# Energy accommodation from one hard-sphere collision

**Student:** I want the energy accommodation coefficient of a gas on a solid. What exactly is being computed?

**Lecturer:** Let $E_i$ be the mean translational energy of a molecule arriving at the surface, $E_r$ the mean translational energy of a molecule leaving it, and $E_w$ the value $E_r$ would take if the molecules left in equilibrium with the wall. The convention is

$$\alpha=\frac{E_i-E_r}{E_i-E_w}.$$

With $\alpha=0$ the molecules keep their mean energy, and with $\alpha=1$ they leave with the wall's value. I take a classical wall whose atoms are at rest, which means wall temperature zero. Then $E_w=0$, and

$$\alpha=\frac{E_i-E_r}{E_i}$$

is the fraction of the incident energy that is lost.

**Student:** And which premises replace the real surface?

**Lecturer:** Five of them.

1. The molecule is a smooth hard sphere of mass $m$, and its internal energy does not change. The surface atom is a smooth hard sphere of mass $M$, initially at rest.
2. The two exert no force on each other except at contact, when their centres are a distance $d$ apart.
3. The atom behaves as a free particle during the contact.
4. The molecule makes one such collision. If something else must turn it back towards the gas, that happens without a change of its energy.
5. For every direction of incidence, the impact points are spread uniformly over the disc of radius $d$ perpendicular to the incoming velocity.

The mass ratio is $\mu=m/M$, gas over solid.

## Is the atom free?

**Student:** I object to the third premise. The atom is bonded to its neighbours, so why may it recoil as if they were absent?

**Lecturer:** Because of the first premise. A hard-sphere contact has zero duration. The impulse of a bond is its force integrated over that duration, so a bond force that stays finite contributes zero impulse. The contact impulse itself is finite, since it changes the molecule's momentum by a finite amount. Momentum is therefore exchanged between molecule and atom alone. The atom also has no time to move, so the potential energy of its bonds is the same just before and just after the contact.

**Student:** The bonds pull the atom back afterwards.

**Lecturer:** They do, and then they redistribute energy inside the solid. This affects the molecule if the two meet again, and the fourth premise excludes a second meeting. For finite bond forces, the third premise thus follows from the hard-sphere contact.

## The head-on collision

**Student:** Then start with the simplest case.

**Lecturer:** Let the molecule arrive with speed $v$ along the line joining the centres. Afterwards its velocity along that line is $v'$, and the atom's is $V$. Conservation of momentum and of kinetic energy gives

$$mv=mv'+MV,\qquad \tfrac12mv^2=\tfrac12mv'^2+\tfrac12MV^2.$$

Move the molecule's terms to one side:

$$m(v-v')=MV,\qquad m(v-v')(v+v')=MV^2.$$

**Student:** You are about to divide. What if $V=0$?

**Lecturer:** Then $v'=v$, which describes a molecule that missed. A collision has $V\neq0$, so dividing the second equation by the first is allowed and yields $v+v'=V$. Insert this into the momentum equation:

$$m(v-v')=M(v+v')\quad\Longrightarrow\quad v'=\frac{m-M}{m+M}\,v,\qquad V=\frac{2m}{m+M}\,v.$$

The energy lost by the molecule is the energy gained by the atom. As a fraction of the incident energy it is

$$f_0=\frac{\tfrac12MV^2}{\tfrac12mv^2}=\frac{4mM}{(m+M)^2}=\frac{4\mu}{(1+\mu)^2}.$$

**Student:** Can this exceed one for some mass ratio?

**Lecturer:** No, because the retained fraction is a square:

$$1-f_0=\left(\frac{v'}{v}\right)^2=\left(\frac{1-\mu}{1+\mu}\right)^2\ge0.$$

Equality holds at $\mu=1$, where the molecule stops and the atom takes all the energy.

## The off-centre collision

**Student:** Why not stop here and call $f_0$ the accommodation coefficient?

**Lecturer:** Because the fifth premise spreads the impacts over a disc, and the head-on case is the single point at its centre. We need the loss at every other point.

Let $\mathbf n$ be the unit vector from the molecule's centre to the atom's centre at contact, and let $\theta$ be the angle between $\mathbf n$ and the incoming velocity $\mathbf v$. The spheres approach each other, so $0\le\theta<\pi/2$. Smooth spheres exert no tangential force, so the impulse on the atom is $J\mathbf n$ and that on the molecule is $-J\mathbf n$:

$$M\mathbf V=J\mathbf n,\qquad m\mathbf v'=m\mathbf v-J\mathbf n.$$

Momentum is conserved by construction. Energy conservation fixes $J$:

$$\tfrac12mv^2=\tfrac12m\left|\mathbf v-\frac{J}{m}\mathbf n\right|^2+\frac{J^2}{2M}.$$

Expand the square, using $\mathbf v\cdot\mathbf n=v\cos\theta$, and cancel $\tfrac12mv^2$:

$$0=-Jv\cos\theta+\frac{J^2}{2}\left(\frac1m+\frac1M\right).$$

The root $J=0$ is again the miss. The other root is

$$J=\frac{2mM}{m+M}\,v\cos\theta.$$

The fraction of energy lost is therefore

$$f(\theta)=\frac{J^2/(2M)}{\tfrac12mv^2}=\frac{4mM}{(m+M)^2}\cos^2\theta=f_0\cos^2\theta.$$

**Student:** One cosine I would have guessed, from the velocity component along $\mathbf n$. Where does the second come from?

**Lecturer:** The impulse carries one cosine. The atom starts from rest, so its energy is quadratic in the impulse and carries two.

## The average over impact parameter

**Student:** Now average $\cos^2\theta$ over $\theta$?

**Lecturer:** With the right weight. The impact parameter $b$ is the distance from the atom's centre to the straight line along which the molecule's centre arrives. At contact the centres are separated by $d$, and the component of that separation perpendicular to $\mathbf v$ is $b$. Hence

$$b=d\sin\theta,\qquad \cos^2\theta=1-\frac{b^2}{d^2}.$$

Uniform impacts over the disc put into the ring between $b$ and $b+db$ the share

$$\frac{2\pi b\,db}{\pi d^2}=2s\,ds,\qquad s=\frac bd.$$

The mean is

$$\langle\cos^2\theta\rangle=\int_0^1(1-s^2)\,2s\,ds=1-\frac12=\frac12.$$

**Student:** If I spread $b$ itself uniformly from 0 to $d$, I get $\int_0^1(1-s^2)\,ds=2/3$. Why is that wrong?

**Lecturer:** It gives a thin ring near the centre the same weight as an equally thin ring near the rim, although the outer ring has the larger area. Under the fifth premise a ring receives molecules in proportion to its area. The factor is $1/2$, and the result is

$$\boxed{\alpha=\frac{f_0}{2}=\frac{2\mu}{(1+\mu)^2}}$$

This is the Baule formula for a single hard-sphere collision averaged over impact parameter. The diameter $d$ has dropped out, and so has the speed $v$.

## A second route to the same factor

**Student:** I would trust the one half more if it came out another way.

**Lecturer:** Use the centre-of-mass frame. The centre of mass moves with velocity $m\mathbf v/(m+M)$. Relative to it the molecule has speed $Mv/(m+M)$, both before and after the elastic collision. The collision turns its direction by the angle $\chi$, and reflection at the line of centres gives $\chi=\pi-2\theta$. Therefore

$$\cos\chi=-\cos2\theta=2\sin^2\theta-1=2s^2-1.$$

The share $2s\,ds$ equals $d(s^2)$, so $s^2$ is uniformly distributed from 0 to 1. Then $y=\cos\chi$ is uniformly distributed from $-1$ to 1.

Add the two velocities to return to the laboratory frame. The retained energy fraction is

$$\frac{v'^2}{v^2}=\frac{m^2+M^2+2mMy}{(m+M)^2}.$$

The mean of $y$ is zero, so the mean retained fraction is $(m^2+M^2)/(m+M)^2$. The mean loss is

$$1-\frac{m^2+M^2}{(m+M)^2}=\frac{2mM}{(m+M)^2}=\frac{2\mu}{(1+\mu)^2},$$

as before.

## What the formula says about the masses

**Student:** Does a heavier molecule lose a larger fraction?

**Lecturer:** Up to equal masses. Subtract the result from one half:

$$\frac12-\alpha=\frac{(1-\mu)^2}{2(1+\mu)^2}\ge0.$$

So $\alpha$ has its largest value, $1/2$, at $\mu=1$. It falls to zero for $\mu\to0$ and for $\mu\to\infty$. Replacing $\mu$ by $1/\mu$ leaves it unchanged, so exchanging the two masses does not change the mean fraction lost.

How closely must the two masses match for the molecule to lose much of its energy? The plot shows the head-on loss $f_0$ and the disc average $\alpha$ against $\mu$ on a logarithmic axis, for a single collision with an atom at rest. Both curves peak at equal masses and fall off symmetrically on either side, with $\alpha$ at half the height of $f_0$ throughout.

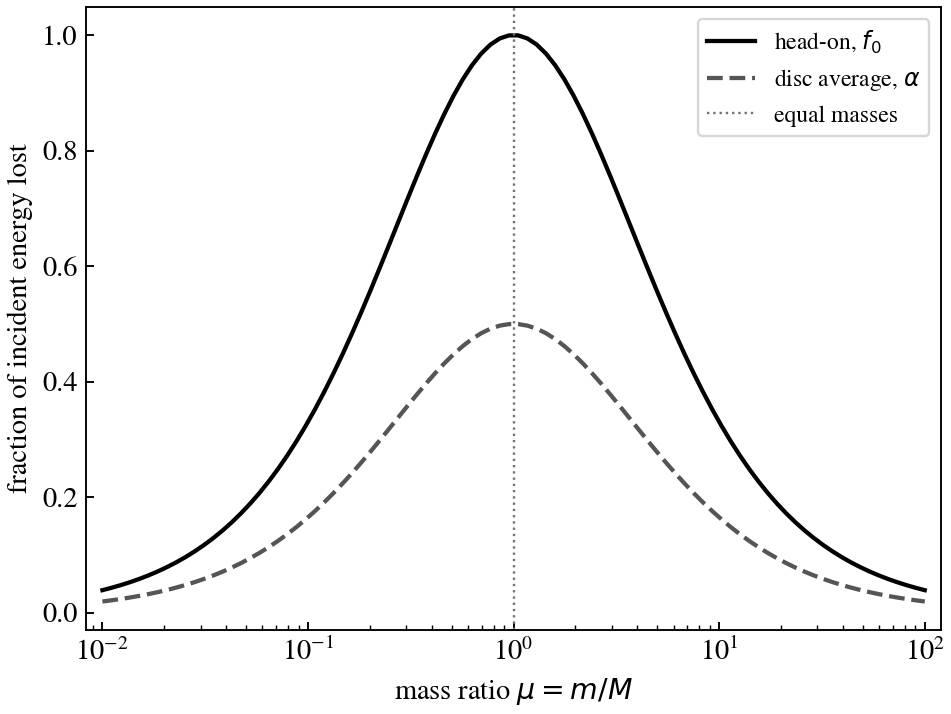

**Student:** Then complete accommodation is impossible?

**Lecturer:** Within the single-collision premise, yes. Suppose instead that the molecule makes $n$ collisions, each with a fresh atom at rest and with an independently drawn impact point. The mean fraction retained in one collision is $1-\alpha$, whatever the speed and direction on arrival. The retained fractions multiply, and their independence lets the means multiply too:

$$\alpha_n=1-(1-\alpha)^n.$$

For finite nonzero $\mu$ this tends to 1 as $n$ grows.

## Do the molecules come back?

**Student:** Here is my main objection. A molecule that barely grazes the atom keeps going forward, into the solid. How can it count as reflected?

**Lecturer:** That is what the second half of the fourth premise is for, and we can compute how much it has to carry. Take normal incidence on a plane surface, so that forward means into the solid. The forward component of the final velocity, divided by $v$, is

$$\frac{\mathbf v'\cdot\mathbf v}{v^2}=1-\frac{J\cos\theta}{mv}=1-\frac{2\cos^2\theta}{1+\mu}.$$

The molecule heads back towards the gas when this is negative, that is, when

$$\cos^2\theta>\frac{1+\mu}{2}.$$

Since $s^2$ is uniformly distributed from 0 to 1, so is $\cos^2\theta=1-s^2$. For $\mu<1$ the share of molecules sent back by the collision itself is

$$P=1-\frac{1+\mu}{2}=\frac{1-\mu}{2}.$$

**Student:** That is less than half of them!

**Lecturer:** It is, for every $\mu$ between 0 and 1. For $\mu\ge1$ the share is zero. The remaining molecules return because the fourth premise lets something else turn them around without taking energy. The Baule average includes them.

**Student:** What if I count those that the collision itself sends back, and no others?

**Lecturer:** Then $\cos^2\theta$ is uniformly distributed between $(1+\mu)/2$ and 1, with mean $(3+\mu)/4$. For $\mu<1$ and normal incidence the mean fractional loss of this group is

$$\alpha_{\rm back}=f_0\,\frac{3+\mu}{4}=\frac{\mu(3+\mu)}{(1+\mu)^2}.$$

It exceeds $\alpha$ by the factor $(3+\mu)/2$, because selecting the returning molecules selects the more central hits. The two averages answer different questions, and the boxed formula belongs to the average over the full disc.

## From one speed to a thermal gas

**Student:** A gas arrives with many speeds and directions. Must I average again?

**Lecturer:** The average is short, because $\alpha$ depends on neither. Each group of molecules with a given incident velocity loses the mean fraction $\alpha$ of its energy. Summing over the groups gives a mean loss of $\alpha E_i$ per molecule.

It remains to find $E_i$ for molecules arriving from a Maxwellian gas at temperature $T$. In a given direction the number density of molecules with speed near $v$ is proportional to $v^2e^{-mv^2/(2k_BT)}$. The rate of striking the surface adds a factor of the normal velocity, which is proportional to $v$. The angular factor cancels in the mean. With $x=mv^2/(2k_BT)$ the weight $v^3dv$ is proportional to $x\,dx$, so

$$E_i=k_BT\,\frac{\int_0^\infty x^2e^{-x}dx}{\int_0^\infty xe^{-x}dx}=2k_BT.$$

**Student:** Why not $\tfrac32k_BT$?

**Lecturer:** That is the mean over molecules present in a volume. Faster molecules strike the surface more often, and the extra factor $v$ raises the mean to $2k_BT$. The mean energy given to the wall is

$$\Delta E=2\alpha k_BT$$

per incident molecule, for wall atoms at rest.

## Nitrogen on gold

**Student:** Put in N$_2$ on Au.

**Lecturer:** The molecule enters as one sphere of mass 28.014 amu, and the gold atom has mass 196.967 amu. The incident gas is at 300 K, and the gold atoms are at rest, as in the premises. The steps give:

| Quantity | Value |
|---|---|
| mass ratio $\mu$ | 0.142 |
| head-on loss $f_0$ | 0.436 |
| accommodation coefficient $\alpha$ | 0.218 |
| mean incident energy $2k_BT$ | 51.7 meV |
| mean energy given to the wall $\Delta E$ | 11.3 meV |

**Student:** And my objection about the molecules that go forward?

**Lecturer:** At normal incidence the collision itself sends back a share $P$ of 0.429, and this group loses a mean fraction $\alpha_{\rm back}$ of 0.343. The average over the full disc, with every molecule returned under the fourth premise, gives $\alpha$ = 0.218 for this model of N$_2$ on Au.